\section{Kink attachment rates from nanotube growth velocities}

\subsection{Kinks on the rim and axial velocity}

Let $\mathbf a_1$ and $\mathbf a_2$ be graphene lattice vectors of length $a$ at an angle of $60^\circ$. An $(n,m)$ tube with $n\ge m\ge 0$ has the chiral vector $\mathbf C=n\mathbf a_1+m\mathbf a_2$, whose length is the circumference,
\begin{equation}
C=a\sqrt{n^2+nm+m^2}.
\end{equation}
The chiral angle $\theta$ is measured from the zigzag direction $\mathbf a_1$. The component of $\mathbf C$ perpendicular to $\mathbf a_1$ is $\sqrt3\,ma/2$, so that
\begin{equation}
\sin\theta=\frac{\sqrt3\,m}{2\sqrt{n^2+nm+m^2}} .
\end{equation}

Consider a growing rim made of steps $\mathbf a_1$ and $\mathbf a_2$. The steps must add up to $\mathbf C$ for the rim to close, and the two vectors are linearly independent. The rim therefore has $n$ steps $\mathbf a_1$ and $m$ steps $\mathbf a_2$. Each step $\mathbf a_2$ is a departure from the zigzag edge along $\mathbf a_1$ and counts as one kink. The number of kinks per length of circumference is
\begin{equation}
\frac{m}{C}=\frac{2\sin\theta}{\sqrt3\,a}.
\end{equation}

The growth model has two premises. Carbon is added at these $m$ kinks and nowhere else, and each kink takes up primitive cells of two carbon atoms at the same mean net rate $r$, whatever the chirality. One cell has the area $\sqrt3\,a^2/2$. In steady growth the area added per time equals $vC$, where $v$ is the axial velocity. Hence
\begin{equation}
v=\frac{m r}{C}\,\frac{\sqrt3\,a^2}{2}=r\,a\sin\theta .
\end{equation}
At fixed $r$ the velocity rises from zero for a zigzag tube to $ra/2$ for an armchair tube, where $\theta=30^\circ$.

\subsection{The readings and the unknowns}

A $(6,5)$ tube grows on a cobalt catalyst at a fixed gas composition. Its axial velocity is read at five temperatures. The following values are made for the exercise and rounded to three figures.

\begin{center}
\begin{tabular}{cc}
\hline
$T$ (K) & $v$ (nm/s)\\
\hline
900 & 20.1\\
950 & 41.9\\
1000 & 93.2\\
1050 & 171\\
1100 & 331\\
\hline
\end{tabular}
\end{center}

A $(9,1)$ tube on the same catalyst, at 1000 K and in the same gas, gives 19.1 nm/s; this reading is also made for the exercise. Each velocity has an independent standard error of 5\%, rounding included. The thermometer may have an offset common to all readings, with zero mean and a standard uncertainty of 5 K, independent of the velocity errors.

The rate is taken to follow an Arrhenius law,
\begin{equation}
r(T)=\nu\,e^{-E/(k_{\mathrm B}T)},
\end{equation}
with a constant prefactor $\nu$ and a constant activation energy $E$. These two parameters are to be inferred. The lattice constant of the model is assumed to be $a=$ 0.25 nm.

For the $(6,5)$ tube the geometry gives $\theta=$ 27.0$^\circ$, $\sin\theta=$ 0.454, a circumference of 2.38 nm and a kink density of 2.10 per nm of circumference.

\subsection{Testing the kink count first}

The readings on the $(6,5)$ tube alone contain $r$ and $\sin\theta$ as a product. They cannot test the dependence on chiral angle, because a constant factor in $v$ can be absorbed in $\nu$. The second tube removes this ambiguity. Since
\begin{equation}
6^2+6\cdot5+5^2=9^2+9\cdot1+1^2,
\end{equation}
the two tubes have the same circumference, and a diameter measurement alone cannot tell them apart. They differ in the number of kinks, 5 against 1, so the model demands the velocity ratio
\begin{equation}
\frac{v_{(6,5)}}{v_{(9,1)}}=5 .
\end{equation}
This ratio contains neither $a$ nor $r$. With a relative error $s$ in each velocity, the relative error of the ratio is $\sqrt2\,s$ to first order. The readings at 1000 K give 4.88 $\pm$ 0.35, which agrees with 5 within one standard error.

The same pair of readings limits growth at sites other than kinks. Suppose that such growth adds a velocity $u$ that is equal for the two tubes. If $q$ is the velocity contributed by one kink on this circumference, then
\begin{equation}
v_{(6,5)}=5q+u,\qquad v_{(9,1)}=q+u .
\end{equation}
Elimination of $q$ gives
\begin{equation}
u=\frac{5v_{(9,1)}-v_{(6,5)}}{4},\qquad
\sigma_u=\frac{s}{4}\sqrt{25\,v_{(9,1)}^2+v_{(6,5)}^2}.
\end{equation}
The result is $u=$ 0.57 nm/s with $\sigma_u=$ 1.7 nm/s. It is compatible with $u=0$, the value required by the kink premise and used from here on. If a background $u$ were present, its neglect would raise the inferred $r$ by $u/(a\sin\theta)$. For $u=\sigma_u$ at 1000 K this is 1.8\% of the inferred rate.

\subsection{Inferring the rate and the activation energy}

Each velocity of the $(6,5)$ tube gives a rate $r_i=v_i/(a\sin\theta)$. Put $\beta_i=1/(k_{\mathrm B}T_i)$, let $N=5$ be the number of readings, and define
\begin{equation}
b=\frac1N\sum_i\beta_i,\qquad x_i=\beta_i-b,\qquad S=\sum_i x_i^2 .
\end{equation}
With $y_i=\ln(r_i\cdot 1\,\mathrm s)$ the Arrhenius law is a straight line,
\begin{equation}
y_i=\ln(r_0\cdot1\,\mathrm s)-E\,x_i,\qquad r_0=\nu e^{-Eb}.
\end{equation}
Here $r_0$ is the rate at $T_0=1/(k_{\mathrm B}b)$, the harmonic mean of the temperatures, equal to 995 K.

A relative error in $v_i$ is, to first order, an absolute error of the same size in $y_i$. All $y_i$ thus have the standard error $s$, and the least-squares sum has equal weights. Setting its derivatives with respect to $\ln r_0$ and $E$ to zero, and using $\sum_i x_i=0$, one finds
\begin{equation}
\ln(r_0\cdot1\,\mathrm s)=\frac1N\sum_i y_i,\qquad
E=-\frac1S\sum_i x_i y_i .
\end{equation}
The readings yield $r_0=$ 749 s$^{-1}$ and $E=$ 1.196 eV. The individual rates and the residuals $y_i-\ln(r_0\cdot1\,\mathrm s)+Ex_i$ are as follows.

\begin{center}
\begin{tabular}{ccc}
\hline
$T$ (K) & $r_i$ (s$^{-1}$) & residual\\
\hline
900 & 177 & 0.030\\
950 & 369 & -0.047\\
1000 & 821 & 0.022\\
1050 & 1510 & -0.032\\
1100 & 2920 & 0.027\\
\hline
\end{tabular}
\end{center}

The sum of squared residuals divided by $s^2$ is 2.15. Its expected value for a correct straight line is $N-2=3$, so the scatter does not exceed what the stated velocity error predicts.

The axial velocity $v$ is plotted on a logarithmic scale against $1/(k_{\mathrm B}T)$, with $r_0=$ 749 s$^{-1}$ and $E=$ 1.196 eV held fixed for both lines. The readings on the $(6,5)$ tube follow the fitted straight line. The line for the $(9,1)$ tube is parallel to it and lower by the factor 5 of the kink count, and the single $(9,1)$ reading, which was not used in the fit, lies close to it.

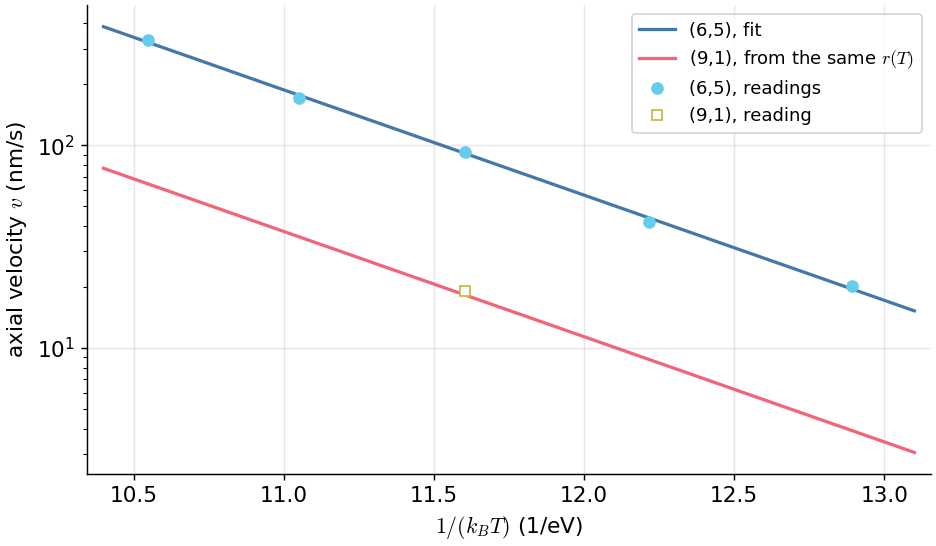

At $T_0$ the whole tube takes up $2mr_0=10\,r_0$ carbon atoms per time, or 7490 atoms per second. The same number follows from the area growth $vC$ and the density of $4/(\sqrt3a^2)$ atoms per area.

\subsection{How velocity errors carry through}

Both estimates are linear in the $y_i$. For independent errors of equal variance $s^2$ this gives
\begin{equation}
\sigma_{\ln r_0}=\frac{s}{\sqrt N},\qquad
\sigma_E=\frac{s}{\sqrt S},\qquad
\mathrm{cov}(\ln r_0,E)=-\frac{s^2}{NS}\sum_i x_i=0 .
\end{equation}
The values are 2.2\% for $r_0$ and 0.027 eV for $E$. The covariance vanishes because the rate is quoted at $T_0$. At another temperature, with $x=1/(k_{\mathrm B}T)-b$, the velocity errors give
\begin{equation}
\sigma_{\ln r(T)}=s\sqrt{\frac1N+\frac{x^2}{S}},
\end{equation}
which is smallest at $T=T_0$.

The prefactor is the limit $1/T\to0$, where $x=-b$. The fit gives $\ln(\nu\cdot1\,\mathrm s)=$ 20.57 with a standard error of 0.32 from the velocities. This error is 14 times that of $\ln r_0$. 

An error in $a$ acts differently. Since $r_i\propto1/a$, a relative error $\epsilon$ in $a$ changes $r_0$ by the relative amount $-\epsilon$ to first order and leaves $E$ unchanged. A wrong chirality also shifts all $y_i$ equally. Were the $(6,5)$ tube taken for a $(9,1)$ tube, the inferred $r_0$ would be five times as large, while $E$ and the residuals would stay the same.

\subsection{How a temperature offset carries through}

Let the true temperatures be $T_i+\delta$. To first order in $\delta$,
\begin{equation}
\beta_i'=\beta_i-k_{\mathrm B}\delta\,\beta_i^2 .
\end{equation}
Products of $\delta$ with the residuals are of second order in the errors and are dropped, so the $y_i$ may be placed on the fitted line. With $x_i'$ the centred values of $\beta_i'$, the slope becomes
\begin{equation}
E'=E\,\frac{\sum_i x_i'x_i}{\sum_i x_i'^2}
=E\left(1+\frac{k_{\mathrm B}\delta}{S}\sum_i x_i\beta_i^2\right).
\end{equation}
The second form holds because the first-order term in the denominator is twice that in the numerator. Inserting $\beta_i=b+x_i$ gives
\begin{equation}
E'-E=E\,g\,\delta,\qquad
g=k_{\mathrm B}\left(2b+\frac1S\sum_i x_i^3\right).
\end{equation}

The corrected line passes through the mean of the $y_i$ at the mean of the $\beta_i'$, which is $b-k_{\mathrm B}\delta\,(b^2+S/N)$. Evaluated at the unchanged temperature $T_0$, it gives
\begin{equation}
\ln r_0'-\ln r_0=-E\,h\,\delta,\qquad
h=k_{\mathrm B}\left(b^2+\frac SN\right).
\end{equation}
If the true temperatures are higher than the indicated ones, the activation energy must be corrected upwards and the rate at $T_0$ downwards.

With $\sigma_T$ the standard uncertainty of the offset, the independent contributions add in quadrature:
\begin{equation}
\sigma_{E,\mathrm{tot}}^2=\frac{s^2}{S}+(Eg\sigma_T)^2,\qquad
\sigma_{\ln r_0,\mathrm{tot}}^2=\frac{s^2}{N}+(Eh\sigma_T)^2 .
\end{equation}
The offset contributes 0.012 eV to the error of $E$, less than the velocity errors do. It contributes 7.0\% to the error of $r_0$, more than the velocity errors do. More velocity readings at the same five temperatures would reduce the first term in each sum and leave the second in place.

The shared offset also correlates the two results. Their covariance is $-E^2gh\sigma_T^2$, and the correlation coefficient is −0.39.

\subsection{Result of the inversion}

For the stated readings and the assumed lattice constant, the model parameters are
\begin{align}
E&=\text{1.196}\pm\text{0.030}\ \mathrm{eV},\\
r(T_0)&=\text{749}\pm\text{55}\ \mathrm{s^{-1}},\qquad T_0=\text{995}\ \mathrm K .
\end{align}
The errors are standard errors and include the temperature offset. Together with $v=ra\sin\theta$, these parameters give the velocity of any $(n,m)$ tube for which the two kink premises and the Arrhenius law hold with the same $r(T)$.